The hot plane in a solder joint when resistivity follows temperature

The result. A joint occupies 0 < x < L. It carries a uniform current density j along x and has constant thermal conductivity K. Its side walls are insulated, its end temperatures are held, and the state is steady. Joule heat is the sole source in the heat balance. With q = ρj² the same at every x, and ΔT = T(L) − T(0), the joint has an internal hottest plane if and only if

|ΔT| < Θ, where Θ = (1/2) qL²/K.

The plane lies at x₀ = L/2 + KΔT/(qL), and the thermomigration drift changes direction there. The comments below examine one premise, the uniform q. It is replaced by a resistivity that rises linearly with temperature. The other premises stay.

[1] At “the drift changes direction there”

Take the convention that a positive heat of transport Q* drives atoms toward the cold side. The thermomigration drift velocity is then

v = −(D Q*/(k_B T²)) dT/dx,

with D the diffusion coefficient and k_B the Boltzmann constant. The factor in front depends on temperature, and so on x. If D > 0 and Q* keeps one nonzero sign through the joint, that factor has no zero, and v vanishes where dT/dx does. The temperature dependence of D and T² changes the size of the drift on either side but leaves the reversal plane in place.

For Q* > 0 the atoms drift away from the hot plane on both sides. Let the electromigration drift have one direction throughout. Thermomigration then opposes it on one side of the plane and aids it on the other. At the plane itself the total drift equals the electromigration drift, so the total does not vanish there.

[2] At “an internal hottest plane”

The heat balance is K d²T/dx² = −q. Since q > 0, the slope dT/dx falls strictly from x = 0 to x = L. It can therefore pass through zero at most once, and where it does, T has its maximum. An internal hot plane exists if and only if the slope is positive at x = 0 and negative at x = L.

This argument uses the sign of q and not its uniformity. It survives when q varies along the joint, as long as q stays positive. What has to be found anew is the pair of end slopes.

[3] At “if and only if |ΔT| < Θ”: where uniform heating enters

Let the heating be any positive function q(x). Integrating the heat balance from x to L gives

K T′(x) = K T′(L) + ∫ₓᴸ q(x′) dx′.

Integrate once more, over x from 0 to L. In the double integral, the heat released at x′ is counted for every x below x′, which gives it the weight x′. Hence

L K T′(L) = KΔT − ∫₀ᴸ x q(x) dx.

The same steps taken from the other end give

L K T′(0) = KΔT + ∫₀ᴸ (L − x) q(x) dx.

The two slope conditions of comment [2] become

−∫₀ᴸ (L − x) q dx < KΔT < ∫₀ᴸ x q dx.

The criterion thus depends on the moment of the heating about each end, with the distance from that end as the lever arm. Uniform heating enters at this point: both moments then equal qL²/2, and the two inequalities merge into |ΔT| < Θ.

At the upper threshold T′(L) = 0. No heat crosses the hot end, and all the Joule heat leaves through the cold end at x = 0. Heat released near the hot end has the longest way to go and contributes most to the temperature difference.

[4] At “q = ρj²”: resistivity at which temperature?

Once ρ depends on T, the symbol q has no meaning until a temperature is attached to it. Let Tₘ = [T(0) + T(L)]/2 be the mean of the two end temperatures, and write

ρ(T) = ρₘ[1 + α(T − Tₘ)], with α > 0.

From here on q means ρₘj², and Θ = (1/2) qL²/K is built with this q. The local heating is q[1 + α(T − Tₘ)].

Data may be quoted at another temperature Tᵣ, as ρ = ρᵣ[1 + αᵣ(T − Tᵣ)]. Both forms describe the same straight line, so its value and its slope must agree:

ρₘ = ρᵣ[1 + αᵣ(Tₘ − Tᵣ)] and α = αᵣρᵣ/ρₘ.

The change from ρᵣ to ρₘ rescales the heating by one factor throughout the joint. That is not yet a departure from uniform heating. The departure is the part of α(T − Tₘ) that varies with x.

[5] The first correction to the threshold

Take ΔT > 0; the case ΔT < 0 follows by reflecting the joint. Put ξ = x/L. At the uncorrected threshold ΔT = Θ, and the uniform-heating profile is

T = T(0) + Θ(2ξ − ξ²).

Its distance from the mean end temperature is T − Tₘ = Θ(2ξ − ξ² − 1/2). Since the heating already carries a factor α in front of this distance, the uncorrected profile suffices to find the moment to first order in α:

∫₀ᴸ x q(x) dx = qL² [1/2 + αΘ ∫₀¹ ξ(2ξ − ξ² − 1/2) dξ].

The remaining integral is 2/3 − 1/4 − 1/4 = 1/6. Dividing the moment by K and using qL²/K = 2Θ gives the corrected threshold

ΔT* = Θ(1 + αΘ/3) + terms of order α²Θ³.

The internal hot plane therefore survives up to a slightly larger end difference than Θ when α is positive and αΘ is small. In terms of the original quantities, the relative correction is

δ = αΘ/3 = (1/6) αρₘj²L²/K.

It grows as the square of the current density and as the square of the joint height, at fixed ρₘ, α and K.

[6] Why the sign of the correction depends on the reference

The positive sign in comment [5] belongs to the choice of Tₘ. Suppose q is evaluated at the cold-end temperature instead. The moment integral is then ∫₀¹ ξ(2ξ − ξ²) dξ = 5/12, and the bracket becomes 1 + 5αΘ/6. With q taken at the hot end, the temperature distance is −Θ(1 − ξ)², its moment is −1/12, and the bracket becomes 1 − αΘ/6.

The three statements give the same ΔT*. Relative to its value at Tₘ, the prefactor Θ is smaller by the factor 1 − αΘ/2 for the cold-end reference and larger by 1 + αΘ/2 for the hot-end reference. To first order,

5/6 − 1/2 = 1/3 and −1/6 + 1/2 = 1/3.

A correction quoted without its reference temperature is therefore incomplete, even in sign.

There is also a reference that removes the first-order term. Let it lie at T(0) + cΘ. The moment integral is 5/12 − c/2, which vanishes for c = 5/6. This is the temperature at Θ/3 above the mean of the ends. It is the average of T over the joint at threshold with weight x, the same weight that the lever arm gives to the heat.

[7] Closing the loop: the temperature changes the heating that sets the temperature

Comment [5] inserted an uncorrected profile. A closed solution checks that step. Measure position from the middle, s = x − L/2, and let w = 1 + α(T − Tₘ) be the local resistivity divided by ρₘ. The heat balance turns into

d²w/ds² = −k²w, with k² = αq/K,

and the end values are w(±L/2) = 1 ± αΔT/2. Define φ = kL/2, so that φ² = αΘ/2. The solution is

w = cos(ks)/cos φ + (αΔT/2) sin(ks)/sin φ.

Take φ < π/4 and α|ΔT| < 2. The second condition makes both end resistivities positive. To see that w is then positive inside, write it as

w = [w(−L/2) sin(φ − ks) + w(L/2) sin(φ + ks)]/sin 2φ.

Both sine arguments lie between 0 and 2φ, which is below π/2, so every term is positive. Comment [2] applies, and the hot plane is unique if it exists.

Setting dw/ds = 0 gives its position:

tan(ks) = (αΔT/2) cot φ.

Inside the joint |ks| < φ, and the tangent increases there. A solution exists if and only if the right-hand side is smaller than tan φ in magnitude. This yields the criterion for the linear resistivity law,

|ΔT| < ΔT* = (2/α) tan² φ.

The condition φ < π/4 makes this threshold smaller than 2/α, so it lies within the range assumed for ΔT. Now expand

tan² φ = φ² + (2/3)φ⁴ + (17/45)φ⁶ + …

and insert φ² = αΘ/2:

ΔT* = Θ[1 + αΘ/3 + 17(αΘ)²/180 + …].

The first correction agrees with comment [5], and the next term shows how the series continues.

The threshold ratio ΔT*/Θ is plotted against αΘ within the range φ < π/4; it depends on no other parameter. All the curves approach the uniform-heating value 1 at small αΘ, and the closed result rises above both truncated series as αΘ grows. At αΘ = 1 the closed result is 1.46, against 1.33 to first order and 1.43 with the next term included.

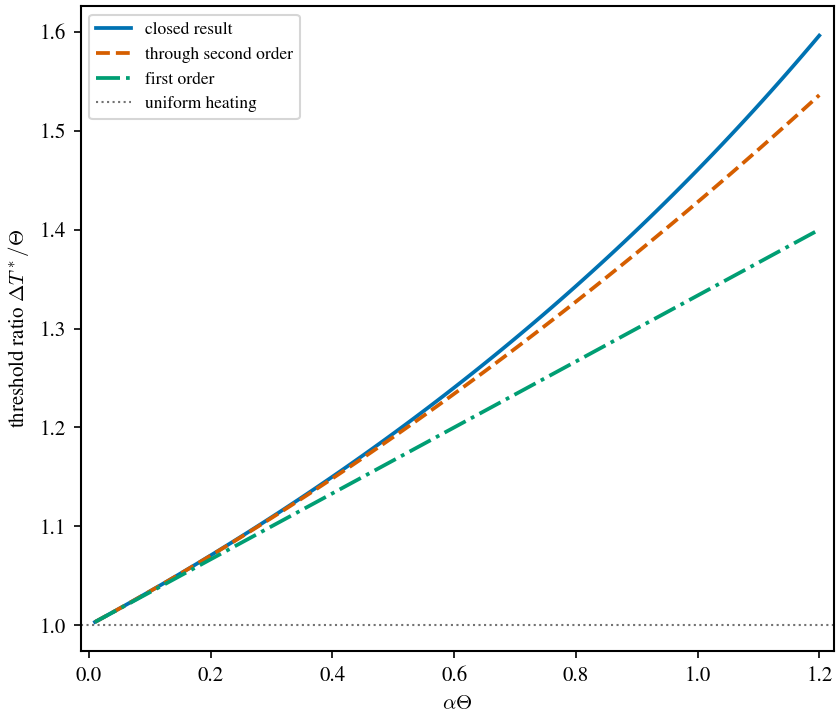

[8] At “the plane lies at x₀”: the shift below threshold

Let y = 2s/L run from −1 to 1, and let r = ΔT/Θ with |r| < 1. With uniform heating,

T − Tₘ = Θ[(1 − y²)/4 + ry/2],

and the hot plane is at y = r. Let T₁ be the first-order change of the temperature. It vanishes at both ends and obeys

d²T₁/dy² = −(αΘ/2)(T − Tₘ),

with the uniform-heating profile on the right. Two integrations give

T₁ = αΘ²[(5 − 6y² + y⁴)/96 + r(y − y³)/24].

The uniform-heating slope near its zero is −Θ(y − r)/2. The zero therefore moves by (2/Θ) dT₁/dy, taken at y = r. The two parts of T₁ contribute

−αΘ(r − r³/3)/4 and +αΘ r(1 − 3r²)/12.

The first comes from the extra heat that is symmetric about the middle. It moves the plane inward, because stronger heating reduces the displacement that a given ΔT can cause. The second comes from the stronger heating of the hotter half. It moves the plane outward while r² < 1/3 and inward when r² > 1/3. Their sum is −αΘ r(1 + r²)/6, so

x* = x₀ − (L/2) αΘ r(1 + r²)/6

to first order in αΘ. The net shift points to the middle for either sign of ΔT.

For equal end temperatures r = 0, and the plane stays at L/2. The peak temperature does change: at y = 0 the profile gains 5αΘ²/96 on top of Θ/4.

[9] The size in a model microbump

Treat a model solder joint that stands for a Sn microbump at j = 10⁵ A/cm². Its parameters are assumed: height L = 20 µm, conductivity K = 60 W/(m K), resistivity ρᵣ = 1.1 × 10⁻⁷ Ω m at Tᵣ = 300 K, and temperature coefficient αᵣ = 0.004 K⁻¹ at the same reference. The mean of the end temperatures is set to Tₘ = 400 K, and the end difference to ΔT = 0.45 K. The results are those of the model.

The conversion in comment [4] gives ρₘ = 1.54 × 10⁻⁷ Ω m and α = 0.00286 K⁻¹. The heating is q = 1.54 × 10¹¹ W/m³, and the uniform-heating threshold is Θ = 0.513 K.

The first correction is δ = αΘ/3 = 0.0489 %. It raises the threshold by 2.51 × 10⁻⁴ K. The closed expression of comment [7] gives a rise of 2.51 × 10⁻⁴ K.

For the chosen end difference r = 0.877, and the uniform-heating formula puts the hot plane at x₀ = 18.8 µm. The variation of resistivity along the joint moves it by 3.79 nm toward the middle. In this model the premise of uniform heating changes neither the verdict on the hot plane nor, by more than one thousandth of L, its position.

[10] The larger error hidden in the same symbol

In the model, using ρᵣ in place of ρₘ has a greater effect than ignoring the variation of ρ along the joint. The change of reference raises the heating, and with it Θ, by 40 %. With ρᵣ inserted, the threshold would come out as 0.367 K. That lies below the chosen ΔT, so the criterion would deny the hot plane. With ρₘ the threshold lies above ΔT, and the plane exists.

The two effects answer to different temperature differences. The change of reference is governed by αᵣ(Tₘ − Tᵣ), the distance of the whole joint from the temperature of the data. The correction δ is governed by αΘ, the temperature difference that the joint's own Joule heat can sustain. A joint far from the reference temperature can therefore have heating that is nearly uniform and still badly misjudged.

[11] When δ reaches one hundredth

Keep j, K, ρₘ and α of the model, and change the height alone. Because δ grows as L², the first-order term reaches 1/100 at

L = 90.5 µm.

The uniform-heating threshold at that height is 10.5 K. This follows also without the height, since δ = αΘ/3 fixes Θ = 3δ/α once δ and α are given. For a joint with the premises stated at the start and a linear resistivity law, the check on uniform heating is thus short: evaluate ρ and α at the mean end temperature, form Θ, and compare αΘ/3 with the accuracy wanted for the threshold.